Question: Why does a potted module have a critical thickness for a runaway cure, and how far does silica filler shift it?

I am potting a flat module between two plates held at temperature T₀. The resin releases heat while it cures, at the rate H exp(−E/RT) per unit volume. I would like to know above which thickness no steady temperature exists, and where the condition comes from. My second resin is filled with silica, which triples its thermal conductivity and dilutes its heat release. How much thicker can I pour it?

Answer:

In the limit of high activation energy, a slab of half-thickness L has a steady temperature if and only if

δ = E H L² exp(−E/RT₀) / (k R T₀²) ≤ δc, with δc = 0.878.

Since δ grows as L², this fixes a critical thickness, and the filler raises it by the factor √(3/(1−φ)), where φ is the volume fraction of silica. Here is the derivation.

PREMISES

• The slab fills −L < x < L, so its full thickness is 2L. Heat flows along x alone.
• Both faces are held at T₀.
• The conductivity k and the volumetric heat capacity C are constant and uniform.
• The cure is zero order: the heat release per volume and time is H exp(−E/RT) and does not fall as resin is consumed. H is in W/m³, E is the molar activation energy, R is the gas constant and T is the absolute temperature.
• The activation energy is high: ε = RT₀/E → 0, with δ and the scaled temperature defined below held fixed.

STEP 1: SCALE THE HEAT BALANCE

In a steady state, conduction carries away what the cure releases:

k d²T/dx² + H exp(−E/RT) = 0, T(±L) = T₀.

Put ξ = x/L and T = T₀ + (RT₀²/E) θ. The second definition is the same as T = T₀(1 + εθ), so

E/RT = 1/[ε(1 + εθ)] = 1/ε − θ/(1 + εθ).

The rate therefore splits into its value at the wall and a factor that depends on θ:

exp(−E/RT) = exp(−E/RT₀) exp[θ/(1 + εθ)].

Insert this and multiply the heat balance by E L²/(k R T₀²). With primes for d/dξ,

θ'' + δ exp[θ/(1 + εθ)] = 0.

The factor δ is the group stated at the top. As ε → 0 at fixed θ, the exponent tends to θ, which leaves

θ'' = −δ e^θ, θ(±1) = 0. (1)

The threshold derived below belongs to this limit equation.

STEP 2: SOLVE IT

The right side of (1) is negative, so θ is strictly concave. Its end values are equal, so it has one interior maximum θm, at some point ξ₀. Multiply (1) by θ' and integrate from ξ₀, where θ' = 0:

½ θ'² = δ (e^θm − e^θ). (2)

Now define

u = exp[(θm − θ)/2], σ = √(δ e^θm / 2).

Then θ' = −2u'/u and e^θ = e^θm/u². To the right of ξ₀, θ falls and u rises, so the positive root of (2) gives

u' = σ √(u² − 1).

Dividing by the root turns the left side into the derivative of arcosh u. Since u = 1 at ξ₀, integration gives u = cosh[σ(ξ − ξ₀)]. Reflection about ξ₀ gives the same formula on the left.

The wall conditions require u = e^(θm/2) at both ξ = 1 and ξ = −1. Hence cosh[σ(1 − ξ₀)] = cosh[σ(1 + ξ₀)], which forces ξ₀ = 0. The profile is

θ = θm − 2 ln cosh(σξ), with e^(θm/2) = cosh σ. (3)

Conversely, differentiating (3) twice gives −2σ²/cosh²(σξ). This equals −δ e^θ because 2σ² = δ e^θm. Every σ > 0 that meets the wall condition thus gives a true solution of (1).

STEP 3: FIND THE LARGEST δ

Eliminate θm between σ² = δ e^θm/2 and e^θm = cosh²σ:

δ = 2σ²/cosh²σ. (4)

Each positive root σ of (4) is one steady state. The derivative of the right side is

dδ/dσ = 4σ (1 − σ tanh σ)/cosh²σ.

The product σ tanh σ increases strictly from 0 without bound, so it equals 1 at a single point σc. The right side of (4) therefore rises from 0 to one maximum δc and then falls back towards 0. It follows that (1) has

• two steady states for 0 < δ < δc,
• one for δ = δc,
• none for δ > δc.

At the maximum tanh σc = 1/σc, so 1/cosh²σc = 1 − 1/σc², and (4) becomes

δc = 2(σc² − 1).

The root of σ tanh σ = 1 is σc = 1.1997, which gives δc = 0.8785. The scaled temperature at the centre is then θm = 2 ln cosh σc = 1.19.

STEP 4: WHY A MISSING STEADY STATE MEANS RUNAWAY

Start the slab at T₀ and measure time as τ = kt/(C L²). In the same limit,

∂θ/∂τ = ∂²θ/∂ξ² + δ e^θ, θ = 0 at τ = 0 and at the walls.

The heating rate v = ∂θ/∂τ obeys ∂v/∂τ = ∂²v/∂ξ² + δ e^θ v. It starts at δ > 0 inside and vanishes at the walls, so the maximum principle keeps v ≥ 0: the temperature never falls.

Suppose δ ≤ δc. Each steady state is positive inside the slab, so it starts above θ. The difference between the two obeys a linear heat equation of the same kind, and the maximum principle keeps θ below that steady state. A rising, bounded solution converges to a steady state. As it lies below all of them, it converges to the coolest, the one with the smaller root σ of (4).

Suppose δ > δc. A bounded θ would again have to converge to a steady state, but there is none. The temperature in the limit equation therefore grows without bound, which is the runaway.

STEP 5: THE CRITICAL THICKNESS

Set δ = δc and solve for L:

Lc = √[ δc k R T₀² exp(E/RT₀) / (E H) ]. (5)

The critical full thickness is 2Lc.

Now add the filler. Treat the filled resin as a uniform medium in which silica is inert and leaves the kinetics of the resin between the grains unchanged. A fraction 1 − φ of each volume then releases heat, so H becomes (1 − φ)H, while k becomes 3k and E stays the same. Equation (5) gives

Lc(filled)/Lc(unfilled) = √[3/(1 − φ)].

The tripled conductivity contributes the factor √3, and the dilution contributes 1/√(1 − φ).

NUMERICAL ILLUSTRATION

Take a module poured 30 mm thick between plates at 373 K. The model resin has these assumed parameters:

• unfilled conductivity k = 0.2 W/(m K)
• activation energy E = 70 kJ/mol
• heat release prefactor H = 2 × 10¹⁴ W/m³
• silica volume fraction φ = 0.5 in the filled version

These give ε = 0.0443, which the model replaces by its limit 0. The temperature scale is RT₀²/E = 16.5 K. At the wall temperature the unfilled resin releases 31.5 kW/m³ and the filled resin 15.8 kW/m³.

Unfilled resin:
• critical full thickness 2Lc = 19.2 mm
• δ of the module = 2.15, above δc, so the model runs away

Filled resin:
• critical full thickness 2Lc = 47.0 mm, larger by the factor 2.45
• δ of the module = 0.358, below δc, so a steady state exists

For the filled module the smaller root of (4) is σ = 0.470. The centre settles at (RT₀²/E) · 2 ln cosh σ = 3.53 K above the plates. At the critical thickness the corresponding rise would be 19.6 K.

The heat balance closes as well. From (3), −θ'(1) = 2σ tanh σ, so each face of the filled module passes a flux of 3k (RT₀²/E)(2σ tanh σ)/L = 273 W/m². Integrating the heat release over half the slab gives the same value.

At which thicknesses does each resin have a steady state, and how hot is the centre then? The curves show the full thickness 2L that belongs to each steady temperature rise at the centre, from (3) and (4), with the plates held at 373 K and φ = 0.5 in the filled resin. Each curve peaks at its critical thickness; the line at 30 mm passes above the whole unfilled curve but cuts the filled one twice, and the cooler crossing is the state that the module reaches from T₀.

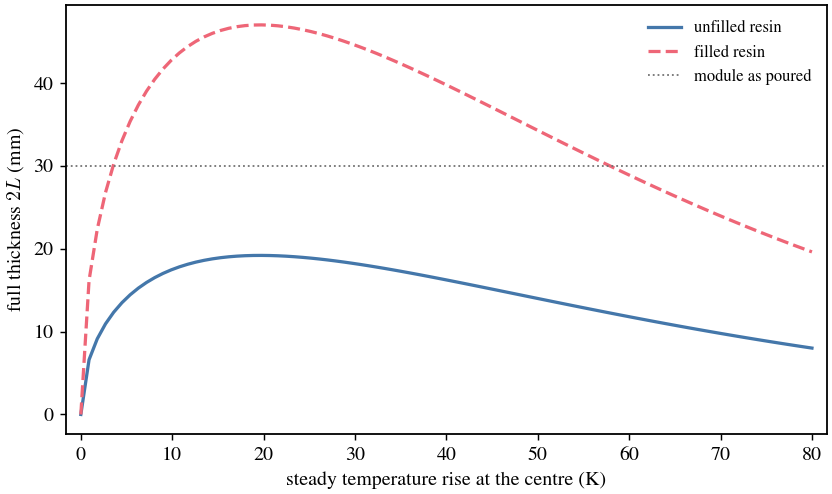

So for this model resin, the same 30 mm pour runs away unfilled and reaches a steady temperature when filled.